Dear colleague,

The coverage law $1-\exp(-\pi Jg^2n^3/3)$ and the late thickness lag $1/(2\sqrt{Jn})$ both assume that nucleation runs at its full rate $J$ from the first cycle. Suppose instead that water must oxidise your H-terminated silicon, by first-order kinetics, before HfO₂ can nucleate on it. The first correction is then a delay of the whole growth curve by the mean oxidation time, and at the latest times the lag falls as $n^{-1/3}$ instead of $n^{-1/2}$.

**Where the constant rate enters**

I treat the cycle number $n$ as continuous and the substrate as an unbounded plane. Nuclei are points, born independently at a rate $j(t)$ per bare area per cycle at cycle $t$. Each grows as a hemisphere whose radius gains $g$ per cycle, and the film is the union of these hemispheres. The coverage $\theta$ is the fraction of the plane under film, the mean thickness $h$ is the film volume per area, and the lag is $L=gn-h$.

Add fictitious nuclei on the covered area at the same rate. One born at $t'$ under an island born at $t$ lies within $g(t'-t)$ of that island's centre, so its hemisphere stays inside the older one. The film is therefore unchanged, and the births now form a Poisson process on the whole plane, whatever the form of $j(t)$.

A point at height $z$ is inside the film if a nucleus born at some $t$ lies beneath it within a disc of area $\pi[g^2(n-t)^2-z^2]$. Write $z=g(n-u)$, so that $u$ is the latest birth time from which an island can reach that height. The mean number of nuclei that reach the point is

$$\Lambda(z,n)=\pi g^2\int_0^u j(t)\,(u-t)(2n-u-t)\,dt. \tag{1}$$

The probability that none does is $e^{-\Lambda}$. Taking it at $z=0$ for the coverage, and integrating it over $0<z<gn$ for the lag, gives

$$\theta=1-e^{-\Lambda(0,n)},\qquad L=g\int_0^n e^{-\Lambda}\,du. \tag{2}$$

The assumption enters when we put $j=J$ in (1). With $a=\pi Jg^2$, and a subscript 0 for the constant rate,

$$\Lambda_0=a\,u^2\left(n-\tfrac23u\right). \tag{3}$$

At $u=n$ this gives $\theta_0=1-\exp(-\pi Jg^2n^3/3)$. For $an^3\gg1$ the lag integral comes from $u$ of order $(an)^{-1/2}\ll n$, where $\Lambda_0\simeq anu^2$, so

$$L_0\simeq\frac{g}{2}\sqrt{\frac{\pi}{an}}=\frac{1}{2\sqrt{Jn}}. \tag{4}$$

The coverage counts births over the whole run. The late lag counts those in an opening window of about $(an)^{-1/2}$ cycles, which narrows as the film thickens. It therefore depends on how nucleation starts.

**The first correction**

In my model, water oxidises the bare surface by first-order kinetics with a mean time of $\tau$ cycles. Nuclei form at the rate $J$ on the oxidised part and at zero rate on the rest. I take the two parts to be mixed so finely that births remain independent, and I keep $g$ fixed. Then

$$j(t)=J\left(1-e^{-t/\tau}\right),$$

and integrating (1) gives

$$\Lambda=a\left[\frac{u^3}{3}+(n-u-\tau)\,\tau^2F\!\left(\frac u\tau\right)\right],\qquad F(x)=x^2-2x+2\left(1-e^{-x}\right). \tag{5}$$

Since $\tau^2F(u/\tau)$ differs from $u^2-2\tau u$ by less than $2\tau^2$, at fixed $n$ we have

$$\Lambda=\Lambda_0-a\tau\,u(2n-u)+O(\tau^2).$$

Differentiating (3) at fixed height gives $\partial\Lambda_0/\partial n=a(n^2-z^2/g^2)=a\,u(2n-u)$. To first order, then, $\Lambda(z,n)=\Lambda_0(z,n-\tau)$: the film is the constant-rate film of $\tau$ cycles earlier. Hence

$$\theta(n)=\theta_0(n-\tau)+O(\tau^2),\qquad L(n)=g\tau+L_0(n-\tau)+O(\tau^2). \tag{6}$$

These first-order expressions are also bounds. The rate $j(t)$ is the average of sharp starts at delays $s$ distributed with density $e^{-s/\tau}/\tau$. Because (1) is linear in $j$, $\Lambda$ is the same average of $\Lambda_0(z,n-s)$, which is zero when $g(n-s)<z$. The slope $\partial\Lambda_0/\partial n$ rises from zero as $n$ increases, so $\Lambda_0$ is convex in $n$, and Jensen's inequality gives $\Lambda\ge\Lambda_0(z,n-\tau)$. Together with $j\le J$, this gives, for $n>\tau$,

$$\theta_0(n-\tau)\le\theta(n)\le\theta_0(n),\qquad L_0(n)\le L(n)\le g\tau+L_0(n-\tau). \tag{7}$$

Any chosen coverage is thus reached at most $\tau$ cycles late.

**The lag at late times**

Replacing $2n-u-t$ by $2n$ in (1) changes $\Lambda$ by a fraction of order $u/n$. The values of $u$ that contribute to the lag are of order $L/g$, so for $L\ll gn$

$$L\simeq g\tau\int_0^\infty e^{-\varepsilon^2F(x)}\,dx,\qquad \varepsilon=\tau\sqrt{an}=g\tau\sqrt{\pi Jn}. \tag{8}$$

The parameter $\varepsilon$ is the oxidation time divided by the opening window found above.

For $\varepsilon\ll1$, write $F=(x-1)^2+1-2e^{-x}$. Dropping the last term changes the integral by $O(\varepsilon^2)$ and leaves a Gaussian integral equal to $e^{-\varepsilon^2}\sqrt\pi\,(1+\operatorname{erf}\varepsilon)/(2\varepsilon)$. Expanding it gives

$$L\simeq\frac{1}{2\sqrt{Jn}}\left[1+\frac{2\varepsilon}{\sqrt\pi}-\varepsilon^2+O(\varepsilon^3)\right]=\frac{1}{2\sqrt{Jn}}+g\tau-\frac\pi2g^2\tau^2\sqrt{Jn}+\dots \tag{9}$$

The first correction to the late lag is $g\tau$. Its size relative to (4) is $2g\tau\sqrt{Jn}$, which grows with $n$.

For $\varepsilon\gg1$ the integral in (8) comes from small $x$, where $F\simeq x^3/3$, and

$$L\simeq\Gamma\!\left(\tfrac43\right)\left(\frac{3g\tau}{\pi Jn}\right)^{1/3}. \tag{10}$$

The lag therefore still tends to zero, and $g\tau$ does not survive as a permanent offset. The change from (9) to (10) takes place around $\varepsilon=1$, that is, around $n_\times=1/(a\tau^2)$.

**Size of the correction for HfO₂ on H-terminated silicon**

I assume $g$ = 0.1 nm per cycle, $J$ = 0.001 nm$^{-2}$ per cycle and $\tau$ = 5 cycles. All the numbers below belong to this model and its assumed parameters.

Call the film closed when the bare fraction has fallen to 0.01. At constant rate this takes 76.0 cycles. With (5) it takes 80.7 cycles, a delay of 4.7 cycles against the first-order value $\tau$, or 6.2% of the closure time. If you stopped at the constant-rate closure time, the bare fraction would be 0.022.

The table gives the lag in nm. The columns for $L_0$ and $L$ are the integral (2), evaluated with (3) and (5) respectively. The first-order column is (6), with $L_0$ from the same integral.

| $n$ | $\varepsilon$ | $1/(2\sqrt{Jn})$ | $L_0$ | First order | $L$ |
|---|---|---|---|---|---|
| 100 | 0.28 | 1.58 | 1.72 | 2.28 | 2.17 |
| 200 | 0.40 | 1.12 | 1.15 | 1.66 | 1.53 |
| 400 | 0.56 | 0.79 | 0.80 | 1.30 | 1.14 |
| 1000 | 0.89 | 0.50 | 0.50 | 1.00 | 0.80 |

Every row obeys (7) and lies below the crossover at $n_\times$ = 1270 cycles. Down the table the excess $L-L_0$ shrinks, while the ratio $L/L_0$ grows.

The lag $L$ stays close to the first-order result at early cycles, but beyond $n_\times$ it approaches the $n^{-1/3}$ law (10), while the first-order curve levels off towards $g\tau$ = 0.50 nm and $L_0$ falls as $n^{-1/2}$. The plot carries the last three columns of the table to much later cycles on logarithmic axes, with the same $g$ = 0.1 nm per cycle, $J$ = 0.001 nm$^{-2}$ per cycle and $\tau$ = 5 cycles.

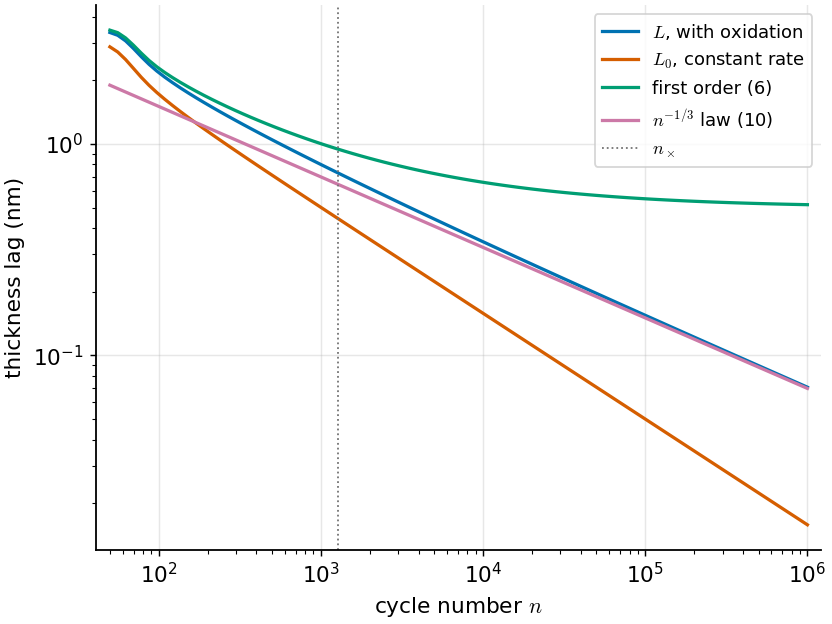

At 200 cycles the first correction, $g\tau$ = 0.50 nm, is 45% of (4). The full excess there is 0.39 nm, or 34% of $L_0$, a larger relative change than that of the closure time.

If you inverted (4) to obtain a nucleation rate from the lag at that cycle, you would compute $1/(4nL^2)$. For the constant-rate film this returns 0.95 times the true $J$; for the slowly oxidising surface it returns 0.53 times $J$.